# Ordering in AlInP on GaAs: is the order parameter tanh(E/4kT) or tanh(E/2kT)?

**Question**

I am modelling an AlInP film grown on GaAs by molecular-beam epitaxy. In my model the surface reconstruction divides the cation sites just below the surface into two equally abundant types, α and β. Indium prefers α and aluminium prefers β. Exchanging an In atom on α with an Al atom on β costs an energy $E$. The atoms reach local equilibrium before the next layers bury them, and the cations are half In and half Al.

My notes say that for independent sites the long-range order parameter is $S=\tanh(E/4k_BT)$. To check this I took one α site, one β site, one In atom and one Al atom. That gives two states separated by $E$, and I find $S=\tanh(E/2k_BT)$. Where does the other factor of 2 come from? What is the smallest model that gives the formula in my notes exactly?

---

**Answer**

The smallest model has your two sites, but four states instead of two. Independent sites can both hold In or both hold Al. Your calculation forbids those states, which ties the occupation of one site to that of the other. Once they are restored, and the composition is one half on average, $S=\tanh(E/4k_BT)$ follows exactly.

## Premises and conventions

- Each site holds one In or one Al atom, and each pattern of occupation counts as one state.
- $p_\alpha$ and $p_\beta$ are the probabilities of finding In on an α site and on a β site.
- The In fraction of the cations is $x=(p_\alpha+p_\beta)/2$.
- The order parameter is $S=p_\alpha-p_\beta$. It is 0 for random occupation and 1 when In fills α and Al fills β.
- Replacing Al by In costs $\delta_\alpha$ on an α site and $\delta_\beta$ on a β site, whatever the other sites hold.

Your exchange removes In from α and puts it on β, so

$$E=\delta_\beta-\delta_\alpha>0 .$$

The two sites trade atoms with the rest of the subsurface layer. This reservoir is described by $\mu=\mu_{\rm In}-\mu_{\rm Al}$, the difference of the two chemical potentials.

## Two sites, four states

Define the weights for In relative to Al on each site:

$$a=e^{(\mu-\delta_\alpha)/k_BT},\qquad b=e^{(\mu-\delta_\beta)/k_BT}.$$

The four states (α occupant, β occupant) then have the weights

$$(\text{Al,Al}):1,\quad(\text{In,Al}):a,\quad(\text{Al,In}):b,\quad(\text{In,In}):ab .$$

Their sum is $(1+a)(1+b)$. It factorises, which is what independence means here, and gives

$$p_\alpha=\frac{a}{1+a},\qquad p_\beta=\frac{b}{1+b}.$$

At $x=1/2$ we need $p_\alpha+p_\beta=1$. Multiplying out the denominators reduces this condition to $ab=1$, so $\mu=(\delta_\alpha+\delta_\beta)/2$. The reservoir level lies midway between the two site levels, at a distance $E/2$ from each. Hence

$$a=e^{E/2k_BT},\qquad b=e^{-E/2k_BT}.$$

The sum of the weights becomes

$$Z=2+2\cosh\frac{E}{2k_BT}=4\cosh^2\frac{E}{4k_BT}.$$

The states with equal occupants contribute nothing to $S$, and the other two contribute with opposite signs:

$$S=\frac{a-b}{Z}=\frac{2\sinh(E/2k_BT)}{4\cosh^2(E/4k_BT)}=\tanh\frac{E}{4k_BT}.$$

The energy difference you started from is still there. The ratio of the weights of (In,Al) and (Al,In) is $a/b=e^{E/k_BT}$, as it must be for two states separated by $E$.

## With numbers

Take a growth temperature of 750 K and an assumed exchange energy $E$ = 0.15 eV. The results below therefore belong to the model and are not measured properties of AlInP. The thermal energy is $k_BT$ = 64.6 meV, so $E/k_BT$ = 2.32.

| α occupant | β occupant | Probability | Value |
|---|---|---|---|
| In | Al | $e^{E/2k_BT}/Z$ | 0.580 |
| Al | In | $e^{-E/2k_BT}/Z$ | 0.0569 |
| In | In | $1/Z$ | 0.182 |
| Al | Al | $1/Z$ | 0.182 |

The first row minus the second gives $S$ = 0.523, and $\tanh(E/4k_BT)$ = 0.523. An α site holds In with probability 0.761, and a β site with probability 0.239.

## Where your factor of 2 comes from

Your model keeps the first two rows of the table and discards the others. Within those two rows the order parameter is

$$S_{\rm pair}=\frac{a-b}{a+b}=\tanh\frac{E}{2k_BT},$$

which is 0.821 for the same numbers. To recover the result for independent sites, multiply by the probability that the occupants differ:

$$P_{\rm unlike}=\frac{a+b}{Z}=\frac{1+S^2}{2},\qquad S=P_{\rm unlike}\,S_{\rm pair}.$$

Here $P_{\rm unlike}$ = 0.637. Both formulas are correct for their own premises: yours describes closed pairs, each with exactly one In and one Al, while the formula in your notes describes sites that share a common reservoir.

The correlation between the sites shows the same distinction. Let $\sigma=+1$ for In and $\sigma=-1$ for Al. In the four-state model

$$\langle\sigma_\alpha\sigma_\beta\rangle=-S^2=\langle\sigma_\alpha\rangle\langle\sigma_\beta\rangle ,$$

so the occupations are uncorrelated beyond their averages. In your closed pair $\langle\sigma_\alpha\sigma_\beta\rangle=-1$ at every temperature.

## From two sites to a whole layer

For $M$ sites of each type in contact with the reservoir, the sum of the weights is $(1+a)^M(1+b)^M$. Each site keeps the probabilities found above, so $S$ does not depend on $M$. Two distinct sites of the same type have $\langle\sigma\sigma'\rangle=S^2$ at any separation. This is why $S$ measures long-range order, although the sites do not interact.

What if the layer is closed, with exactly $N$ In and $N$ Al atoms on $N$ sites of each type? Let $k$ be the number of In atoms on α. The remaining $N-k$ In atoms are on β, and the energy above the ordered state is $(N-k)E$. Counting the arrangements on both types gives the weight

$$w_k=\binom{N}{k}^2e^{-(N-k)E/k_BT},\qquad S_N=\frac{2\langle k\rangle}{N}-1 .$$

For $N=1$ this is your result. For $N=2$ the three weights are in the ratio $e^{-2E/k_BT}:4e^{-E/k_BT}:1$, and

$$S_2=\frac{\sinh(E/k_BT)}{2+\cosh(E/k_BT)} .$$

The sums for the same $E$ and $T$ are:

| Sites of each type, $N$ | $S_N$ with fixed numbers of atoms |
|---|---|
| 1 | 0.821 |
| 2 | 0.706 |
| 4 | 0.606 |
| 16 | 0.540 |
| 64 | 0.527 |
| $N\to\infty$ | 0.523 |

The last row follows from the ratio of successive weights,

$$\frac{w_{k+1}}{w_k}=\left(\frac{N-k}{k+1}\right)^2e^{E/k_BT}.$$

This ratio falls as $k$ grows, so the weights have a single maximum where it passes through 1. With $p=k/N$ and $N\to\infty$, the maximum lies at

$$\left(\frac{p}{1-p}\right)^2=e^{E/k_BT}\quad\Rightarrow\quad\frac{p}{1-p}=e^{E/2k_BT}.$$

Near the maximum the logarithm of the ratio falls by $2/[Np(1-p)]$ per step, to leading order in $1/N$. The variance of $k/N$ therefore tends to $p(1-p)/(2N)$, which vanishes in the limit. Thus $S_N\to2p-1=\tanh(E/4k_BT)$. A large closed layer acts as the reservoir for each of its own sites.

The passage from the closed pair to a large layer, $S_N\to\tanh(E/4k_BT)$, is plotted here against the exchange energy $E$ at a fixed temperature of 750 K and $x=1/2$. For every $E>0$ shown, the order parameter falls as $N$ grows, from your $\tanh(E/2k_BT)$ at $N=1$ towards the formula in your notes.

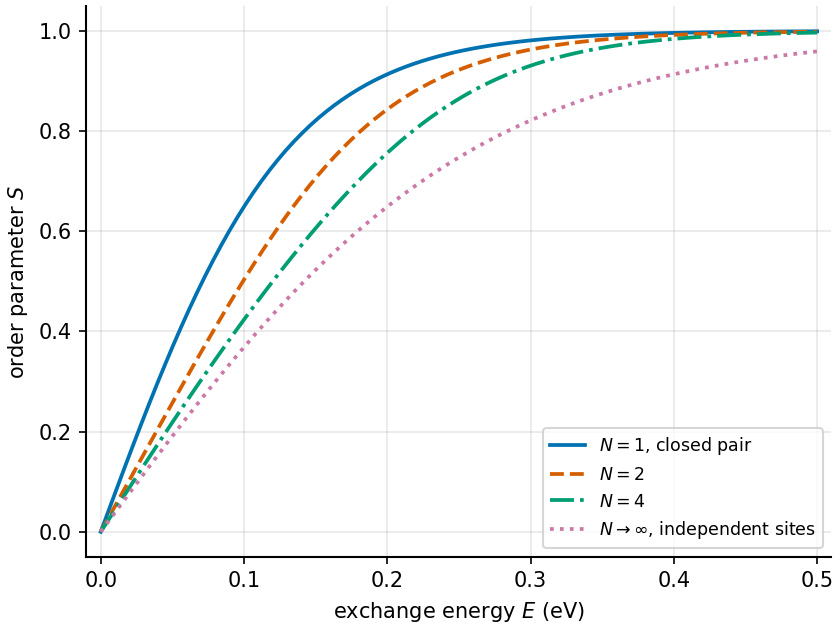

The square in the last equation is the source of the second factor of 2. An exchange changes the occupation of both site types, and at $x=1/2$ they share the factor $e^{E/k_BT}$ equally.

## The general statement at other compositions

For independent sites at any $x$ between 0 and 1, the ratio $a/b=e^{E/k_BT}$ reads

$$\frac{p_\alpha(1-p_\beta)}{(1-p_\alpha)p_\beta}=e^{E/k_BT}.$$

Insert $p_\alpha=x+S/2$ and $p_\beta=x-S/2$, and write $\tau=\tanh(E/2k_BT)$. This gives

$$\frac{S/2}{x(1-x)+S^2/4}=\tau ,$$

a quadratic equation for $S$. One root exceeds $1/\tau$, and hence 1, so it is excluded. The other is

$$S=\frac{1-\sqrt{1-4x(1-x)\tau^2}}{\tau}.$$

At $x=1/2$ the square root is $1/\cosh(E/2k_BT)$, and the expression reduces to $\tanh(E/4k_BT)$. The two-site model thus agrees with the general statement without any approximation. Since $4x(1-x)$ is largest at $x=1/2$, $S$ is largest there too. For an In fraction of 0.4 the same $E$ and $T$ give $S$ = 0.495.

## Using the formula for a buried film

Suppose that burial leaves each atom on its site, and that the α sites of successive layers line up in alternate cation planes. The planes then have In fractions $(1+S)/2$ and $(1-S)/2$, with $S$ fixed by the temperature at which exchange stopped.

The formula can also be inverted to find the exchange energy:

$$E=4k_BT\,\operatorname{artanh}S .$$

For a made-up reading $S$ = 0.5 and exchange stopping at 750 K, this gives $E$ = 142 meV. The closed-pair formula would give 71.0 meV, half as much. For a layer whose sites share their atoms, use the form with $4k_BT$.